## How does breakdown between wires scale from a test comb to product wiring when defect density varies from die to die?

I have a test comb of interdigitated metal lines, held at constant voltage and temperature until the insulator between the lines breaks down. My product has the same insulator, line spacing and line height, but its facing wiring is 100000 times longer.

Within one die I take the breakdown time to be Weibull distributed with slope $B$, with a hazard proportional to the facing area. From die to die this hazard is multiplied by a random factor, shared by all the wiring on a die. I model the factor as a gamma variable with mean 1 and shape $a=2$.

What fraction of products has failed by time $t$? May I raise the survival of the comb to the power of the length ratio? And how do I carry a time measured on the comb over to the product?

---

## Answer

Let $A$ be the facing area of the wiring, $A_0$ that of the comb, and $t_0$ a time scale defined below. The failed fraction is

$$
F(t)=1-\left[1+\frac{1}{a}\frac{A}{A_0}\left(\frac{t}{t_0}\right)^{B}\right]^{-a}.
$$

Raising the comb's survival to the power of the length ratio underestimates the product's survival. Times do carry over simply: at equal failed fraction, the product's time is the comb's time multiplied by $(A_0/A)^{1/B}$. The derivation follows.

### Premises

1. Voltage, temperature, spacing and line height are the same for comb and product, and constant in time. The facing area is then proportional to the wiring length, so $A/A_0=N$, the length ratio.
2. Each die has a factor $G>0$, common to all its wiring. Given $G=g$, the number of breakdown sites formed by time $t$ in an area $A$ is Poisson distributed with mean $gx$, where
$$
x=\frac{A}{A_0}\left(\frac{t}{t_0}\right)^{B},\qquad B>0 .
$$
Given $g$, the counts in separate areas are independent.
3. The wiring fails when its first site forms.
4. $G$ follows the same gamma distribution for comb dies and product dies, with mean 1 and shape $a>0$:
$$
p(g)=\frac{a^{a}}{\Gamma(a)}\,g^{a-1}e^{-ag}.
$$

The moments of $p$ follow from $\int_0^\infty g^{k+a-1}e^{-ag}\,dg=\Gamma(a+k)/a^{a+k}$. For $k=1$ the mean is $\Gamma(a+1)/[a\,\Gamma(a)]=1$. For $k=2$ the mean square is $(a+1)/a$, so the variance is $1/a$. A small $a$ therefore means a large spread between dies.

### Step 1: one die

A die survives to time $t$ if its number of sites is zero. The Poisson probability of zero at mean $gx$ is

$$
S(t\mid g)=e^{-gx}.
$$

This is a Weibull law of slope $B$. Since $dx/dt=Bx/t$, its hazard is

$$
-\frac{d}{dt}\ln S(t\mid g)=g\,\frac{Bx}{t},
$$

which is the Weibull hazard for $g=1$, multiplied by the die's factor. The time $t_0$ is thus the time at which a comb with $g=1$ has survival probability $1/e$.

### Step 2: average over dies

The survival of a randomly chosen die is the average of $e^{-gx}$ over $p(g)$:

$$
S(t)=\frac{a^{a}}{\Gamma(a)}\int_0^\infty g^{a-1}e^{-(a+x)g}\,dg .
$$

Substitute $u=(a+x)g$. The factor $g^{a-1}dg$ becomes $(a+x)^{-a}u^{a-1}du$, and the remaining integral is $\Gamma(a)$. Hence

$$
S(t)=\left(\frac{a}{a+x}\right)^{a}=\left(1+\frac{x}{a}\right)^{-a},
$$

and $F=1-S$ is the formula at the top. For $a\to\infty$ the variance of $G$ vanishes and $S\to e^{-x}$, the Weibull law for identical dies.

### Step 3: the survivors are the cleaner dies

By Bayes' theorem, the density of $G$ among dies that survive to $t$ is proportional to $p(g)e^{-gx}$, hence to $g^{a-1}e^{-(a+x)g}$. This is a gamma density of shape $a$ and rate $a+x$, with mean

$$
\langle G\rangle_{\text{surv}}=\frac{a}{a+x}=\frac{1}{1+x/a}.
$$

The mean starts at 1 and falls as $x$ grows, because dies with large $g$ fail sooner. The hazard of the whole population is the Weibull hazard times this mean:

$$
\lambda(t)=-\frac{d\ln S}{dt}=\frac{Bx/t}{1+x/a}.
$$

Differentiating $\ln S=-a\ln(1+x/a)$ gives the same expression. For $x\gg a$ it tends to $aB/t$, which decreases with time for every $B>0$, even though the hazard of each single die rises when $B>1$.

### Step 4: early and late times

**Early.** For $y\ge0$ the logarithm obeys $y-y^2/2\le\ln(1+y)\le y$. With $y=x/a$ this gives

$$
x-\frac{x^2}{2a}\le-\ln S\le x .
$$

For $x\ll a$, therefore, $-\ln S\approx x\propto t^B$, a Weibull law of slope $B$. If also $x\ll1$, the failed fraction itself is $F\approx x$.

The local slope on a Weibull plot, where $\ln(-\ln S)$ is drawn against $\ln t$, is

$$
m=\frac{d\ln(-\ln S)}{d\ln t}=B\,\frac{y}{(1+y)\ln(1+y)} .
$$

It tends to $B$ for $y\to0$ and to zero for $y\to\infty$. It falls steadily in between, because the derivative of $(1+y)\ln(1+y)/y$ is $[y-\ln(1+y)]/y^2>0$. The plot thus bends over, and a straight line fitted across the bend has a slope below $B$.

**Late.** For $x\gg a$ the 1 in the bracket drops out:

$$
S\to\left(\frac{x}{a}\right)^{-a}=a^{a}\left(\frac{A}{A_0}\right)^{-a}\left(\frac{t}{t_0}\right)^{-aB}.
$$

Survival falls as the power $t^{-aB}$, in place of the exponential of $-x$ that identical dies give.

### Step 5: from the comb to the product

Let $S_c$ and $S_p$ be the survivals of comb and product at the same time. Solving Step 2 for the comb's $x$ gives $x_c=a(S_c^{-1/a}-1)$. The product has $x_p=Nx_c$, so

$$
S_p=\left[1+N\left(S_c^{-1/a}-1\right)\right]^{-a}.
$$

To compare this with $S_c^N$, put $v=S_c^{-1/a}-1>0$. Then $S_c^N=(1+v)^{-aN}$. Bernoulli's inequality states $(1+v)^N>1+Nv$ for $N>1$, and therefore

$$
S_p>S_c^{N}.
$$

The power rule would require the pieces of wiring on a die to survive independently. They share $G$: if one piece has survived, the die is more likely to be a clean one, and this raises the chance of the next piece.

For times, solve $F(t_q)=q$:

$$
t_q=t_0\left(\frac{A_0}{A}\right)^{1/B}\left\{a\left[(1-q)^{-1/a}-1\right]\right\}^{1/B}.
$$

The area appears in one factor and $q$ in another. At equal $q$ the ratio of product time to comb time is $N^{-1/B}$, whatever the value of $a$. The same fact gives a straight-line plot:

$$
\ln\left\{a\left[(1-F)^{-1/a}-1\right]\right\}=B\ln\frac{t}{t_0}+\ln\frac{A}{A_0}.
$$

Comb and product lie on parallel lines of slope $B$, a vertical distance $\ln N$ apart.

### Step 6: calibrate with a time read on the comb

Let $T_c$ be the time at which a fraction $1-1/e$ of the combs has failed. Setting $q=1-1/e$ and $A=A_0$ in the formula for $t_q$ gives

$$
T_c=t_0\,\kappa^{1/B},\qquad \kappa=a\left(e^{1/a}-1\right).
$$

Since $e^{1/a}-1>1/a$, we have $\kappa>1$ and $T_c>t_0$. The two times must not be interchanged.

The corresponding product time is $T_p=T_cN^{-1/B}$. With $z=(t/T_p)^B$, the product's $x$ is $\kappa z$, and

$$
S_p(t)=\left[1+\left(e^{1/a}-1\right)z\right]^{-a}.
$$

Compare this with a model of identical dies that has the same $B$ and the same $T_c$. Its product survival is $e^{-z}=\left[e^{z/a}\right]^{-a}$. The straight line $1+(e^{1/a}-1)z$ is the chord of the convex function $e^{z/a}$ through $z=0$ and $z=1$. It lies above the function for $0<z<1$ and below it for $z>1$. Consequently:

- before $T_p$, the gamma model predicts more failures than identical dies;
- at $T_p$, both models give the failed fraction $1-1/e$;
- after $T_p$, the gamma model predicts more survivors.

For $z\to0$ the ratio of the two failed fractions tends to $\kappa$.

### Numerical illustration

Take your product with $N=$ 100000 and $a=$ 2. For the model I assume a slope $B=$ 1.5 and a comb time $T_c=$ 1000000 s at the test voltage and temperature. The product is held at the same voltage and temperature.

The calibration factor is $\kappa=$ 1.30, which gives $t_0=$ 8.41 × 10⁵ s. The product reaches the failed fraction $1-1/e$ at $T_p=$ 464 s. Step 6 then gives:

| Product wiring | Gamma model | Identical dies, same $B$ and $T_c$ |
|---|---|---|
| failed by 10 s | 0.00409 | 0.00316 |
| failed by 100 s | 0.118 | 0.0952 |
| surviving at 1000 s | 0.107 | 0.0423 |
| surviving at 10000 s | 2.30 × 10⁻⁴ | 3.72 × 10⁻⁴⁴ |

At 10 s the failed fractions differ by a factor 1.30, close to the early limit $\kappa$. Identical dies underestimate the early failures here, although both models agree with the same comb reading $T_c$.

The power rule can be checked at 1000 s. Raising the gamma model's comb survival to the power $N$ gives 0.0165, while the product's survival is 0.107.

Time $t$ is varied in the plot of the failed fractions of comb and product, with $a=$ 2, $B=$ 1.5, $T_c=$ 1000000 s and $N=$ 100000 held fixed. On the logarithmic time axis the product's curve is the comb's curve shifted to earlier times, by the factor $N^{-1/B}=$ 4.64 × 10⁻⁴. The power rule gives a steeper curve that lies above the product's and so overestimates its failures.

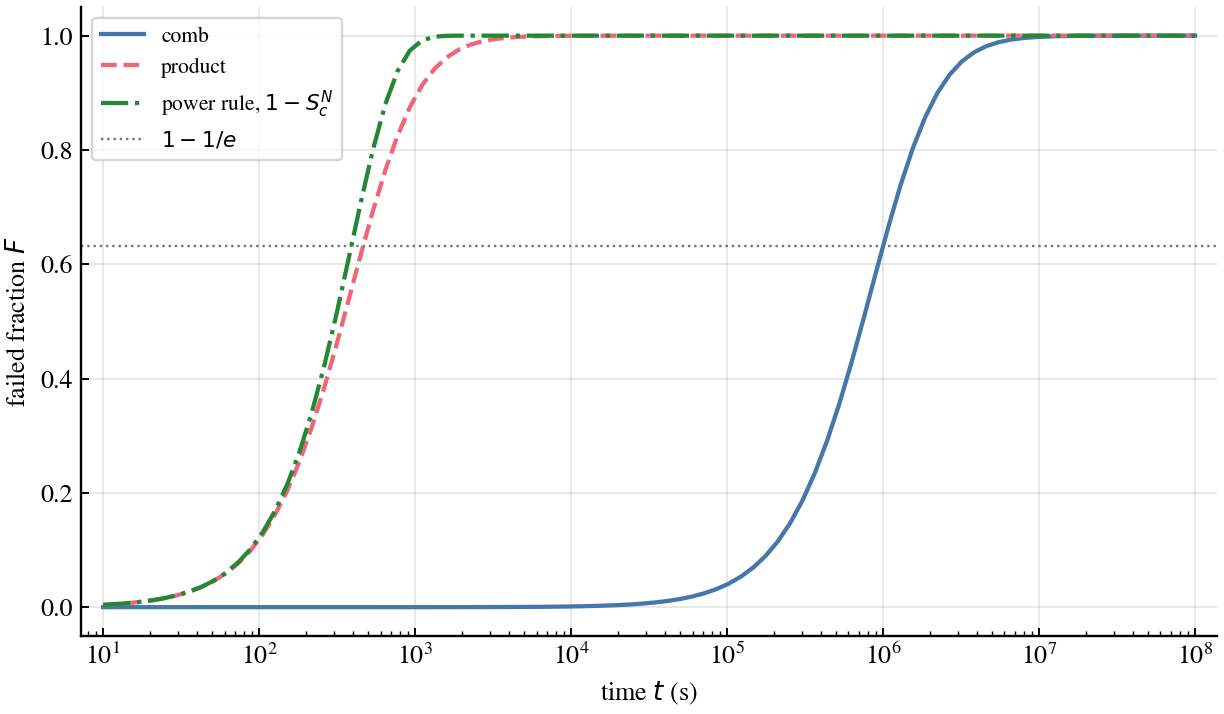

At 10000 s the local exponent of the decay, $-d\ln S/d\ln t=aB\,x/(a+x)$, is 2.95. Its late limit is $aB=$ 3, so the survival is then close to its power law $t^{-aB}$.